## Appendix: Quantum dark-space dipole in a polysilicon gate

### Model and conventions

A uniformly doped n-type gate fills $x>0$ and the oxide fills $x<0$. The donors are fully ionised with density $N$, and the interface carries no charge. The electrostatic potential $\psi(x)$ is measured from the gate bulk, so $\psi(\infty)=0$. The charge of an electron is $-q$, the permittivity of the gate is $\varepsilon$, and minority carriers are left out of the model.

The electrons have one isotropic mass $m$, obey Boltzmann statistics and meet a hard wall at $x=0$. Their standing waves normal to the wall are proportional to $\sin kx$. With the thermal weight $e^{-\lambda^2k^2}$, where $\lambda^2=\hbar^2/(2mkT)$ and the $k$ in $kT$ is Boltzmann's constant, the density relative to its value far from the wall is

$$
\frac{\int_0^\infty 2\sin^2(kx)\,e^{-\lambda^2k^2}\,dk}{\int_0^\infty e^{-\lambda^2k^2}\,dk}=1-g(x),\qquad g(x)=e^{-x^2/\lambda^2}.
$$

The potential enters through a local Boltzmann factor. With $u=q\psi/kT$,

$$
n(x)=N e^{u(x)}\,[1-g(x)].
$$

With the Debye length $L_D=\sqrt{\varepsilon kT/(q^2N)}$, Poisson's equation becomes

$$
L_D^2u''=e^{u}(1-g)-1,\qquad u'(0)=0,\qquad u(\infty)=0. \tag{1}
$$

The condition $u'(0)=0$ expresses zero oxide field. The quantity sought is $\Delta\psi=\psi(0)-\psi(\infty)=(kT/q)\,u_s$, with $u_s=u(0)$, in the limit $r=\lambda/L_D\to0$.

**Sign and shape of the solution.** Wherever $u\le0$, equation (1) gives $u''<0$. If $u$ were zero or negative at a point where $u'\le0$, it would therefore keep falling and could not return to zero at infinity. Since $u'(0)=0$, it follows that $u_s>0$, and likewise that $u$ stays positive.

An interior minimum at $x_1$ would require $e^u(1-g)\ge1$ there. Because $u$ must finally fall to zero, a higher maximum would follow at some $x_2>x_1$, where $e^u(1-g)\le1$. But both $u$ and $1-g$ are larger at $x_2$ than at $x_1$, which is a contradiction. Since $u''(0)=-1/L_D^2<0$, the potential falls from the wall inwards, and

$$
0<u(x)\le u_s. \tag{2}
$$

Equation (1) also gives $u''\ge-1/L_D^2$, hence

$$
-u'(x)\le x/L_D^2. \tag{3}
$$

Across $0<x<\lambda$ the change of $u$ is thus at most $r^2/2$. The potential is slowly varying on the scale $\lambda$ when $r\ll1$, consistent with the local Boltzmann factor.

### First derivation: projection on the screening solution

Equation (1) can be rearranged as

$$
L_D^2u''-u=-S,\qquad S=g\,e^u-(e^u-1-u).
$$

Multiply by $e^{-x/L_D}$, which solves the equation without its source, and integrate over the gate. Two integrations by parts give

$$
\int_0^\infty e^{-x/L_D}\,(L_D^2u''-u)\,dx=-L_D^2u'(0)-L_Du_s,
$$

and therefore

$$
u_s=\frac1{L_D}\int_0^\infty e^{-x/L_D}S\,dx-L_Du'(0). \tag{4}
$$

At zero oxide field the last term vanishes. Take the solution for which $u_s\to0$ as $r\to0$. By (2), $e^u=1+O(u_s)$ throughout the gate, and $e^u-1-u=O(u_s^2)$. Equation (4) becomes

$$
u_s\,[1+O(u_s)]=\frac{1+O(u_s)}{L_D}\int_0^\infty e^{-x/L_D}e^{-x^2/\lambda^2}\,dx .
$$

With $x=\lambda t$ the right-hand integral, including its factor $1/L_D$, is

$$
r\int_0^\infty e^{-rt-t^2}\,dt=\frac{\sqrt\pi}{2}\,r\,e^{r^2/4}\,\mathrm{erfc}\!\left(\frac r2\right)
=\frac{\sqrt\pi}{2}\,r+O(r^2).
$$

Hence, to leading order in $\lambda/L_D$,

$$
\boxed{\;\Delta\psi=\frac{\sqrt\pi}{2}\,\frac{\lambda}{L_D}\,\frac{kT}{q}\;} \tag{5}
$$

### Second derivation: first integral of the nonlinear equation

This route does not linearise the screening equation or use its decaying solution. Multiply (1) by $u'$ and integrate from $0$ to $\infty$. The left side gives $L_D^2u'^2/2$ at the two limits, which is zero at both. The right side then yields

$$
e^{u_s}-1-u_s=-\int_0^\infty g\,e^u\,u'\,dx. \tag{6}
$$

**Smallness of $u_s$.** Bounds (2) and (3) limit the right side of (6):

$$
e^{u_s}-1-u_s\le e^{u_s}\int_0^\infty \frac{x}{L_D^2}\,e^{-x^2/\lambda^2}\,dx=\frac{r^2}{2}\,e^{u_s}.
$$

Thus $1-(1+u_s)e^{-u_s}\le r^2/2$. The left side increases with $u_s$ from zero, so $u_s\to0$ as $r\to0$.

**Evaluation.** Integrating (1) once from the wall gives

$$
-u'(x)=\frac1{L_D^2}\int_0^x\left[g-(e^u-1)(1-g)\right]dx'
=\frac1{L_D^2}\left[\int_0^xg\,dx'+O(u_s)\,x\right].
$$

Insert this into (6). The factor $g$ confines the integral to distances of order $\lambda$, so the correction is smaller than the leading term by a factor $O(u_s)$:

$$
e^{u_s}-1-u_s=\frac{1+O(u_s)}{L_D^2}\int_0^\infty g(x)\int_0^xg(x')\,dx'\,dx .
$$

The double integral covers half of a symmetric square and equals

$$
\frac12\left(\int_0^\infty g\,dx\right)^2=\frac{\pi\lambda^2}{8}.
$$

Since $e^{u_s}-1-u_s=u_s^2/2+O(u_s^3)$, the leading balance is $u_s^2/2=\pi r^2/8$. The positive root, selected by (2), is $u_s=\sqrt\pi\,r/2$, which is (5).

### Dipole and voltage shifts

The depleted layer at the wall lacks $\sqrt\pi N\lambda/2$ electrons per area to leading order. Beyond it, the linearised equation gives an excess electron density $Nu_se^{-x/L_D}$, whose integral $Nu_sL_D$ has the same value. The gate is neutral as a whole, with positive charge next to the oxide and negative charge centred a distance $L_D$ deeper.

Inserting the two lengths into (5) removes the temperature:

$$
\Delta\psi=\frac{\sqrt\pi}{2}\,\hbar\sqrt{\frac{N}{2m\varepsilon}} .
$$

Define the flat-band voltage $V_{FB}$ as the gate voltage, relative to the substrate, at zero oxide field. Keep the substrate and the oxide charge unchanged. The dipole raises the potential at the gate's oxide face by $\Delta\psi$ above the gate bulk. The gate voltage must fall by the same amount to restore zero field:

$$
\Delta V_{FB}=-\Delta\psi\qquad(\text{n}^+\text{ gate}).
$$

For a p-type gate, replace electrons by holes, $N$ by the acceptor density, $m$ by an isotropic hole mass and $u$ by $-q\psi/kT$. Equation (1) is unchanged, so the potential step reverses and $V_{FB}$ shifts by $+\frac{\sqrt\pi}{2}\frac{\lambda}{L_D}\frac{kT}{q}$.

At threshold, compare gates with and without the dark space at the same oxide field and substrate surface potential. The term $-L_Du'(0)$ in (4) is common to both and cancels. If $L_D|u'(0)|\ll1$ as well as $r\ll1$, the remaining difference is again (5) to leading order. Under these conditions the threshold voltage $V_T$ shifts by the same amount as $V_{FB}$, negative for the n-type gate and positive for the p-type gate.

### Numerical scale

Consider a model gate at 300 K with $N=$ 10¹⁹ cm$^{-3}$ and an assumed mass $m=$ 0.3 $m_e$, where $m_e$ is the free-electron mass. Its relative permittivity is assumed equal to the compiled silicon value 11.7 (300 K; Ioffe Institute). Then

- $\lambda=$ 2.22 nm;
- $L_D=$ 1.29 nm;
- $\lambda/L_D=$ 1.71.

The ratio exceeds one, so this gate lies outside the premise of (5), and the limiting law supplies no dipole value for it.

For the same mass, permittivity and temperature, the ratio is $1/10$ at the doping

$$
N_{1/10}=\frac{1}{100}\,\frac{2m\varepsilon(kT)^2}{\hbar^2q^2},
$$

which is 3.40 × 10¹⁶ cm$^{-3}$. There the leading-order law gives $\Delta\psi=$ 2.29 mV, and $\Delta V_{FB}=$ −2.29 mV for the n-type model gate.

At which dopings is the dark space thin compared with the screening length? The plot shows $\lambda$ and $L_D$ against $N$ at 300 K, with the mass fixed at 0.3 $m_e$ and the relative permittivity at 11.7. The constant $\lambda$ meets the falling $L_D$ at 3.40 × 10¹⁸ cm$^{-3}$, below the doping of the model gate, and the limiting law (5) belongs well to the left of this crossing.

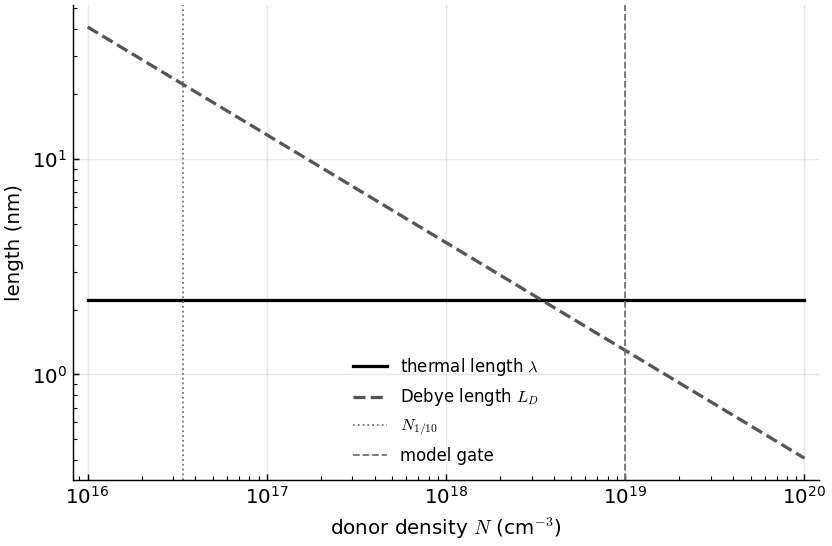

### What each route assumes

Both routes assume the following:

- full ionisation, uniform doping and one isotropic carrier mass;
- Boltzmann statistics and a hard wall;
- the hard-wall density profile multiplied by a local Boltzmann factor;
- no interface charge, zero oxide field for the flat-band result, and $\lambda\ll L_D$.

The first route further assumes that $u_s$ vanishes with $\lambda/L_D$. It then relies on linear screening over the length $L_D$. Its identity (4) also admits a weak oxide field, which gives the threshold shift.

The second route derives the vanishing of $u_s$ from the bounds on the nonlinear solution. It requires zero field at both ends of the gate, so that the field terms drop out of the first integral. It needs the field's profile within the dark space, but not the shape of the screening tail.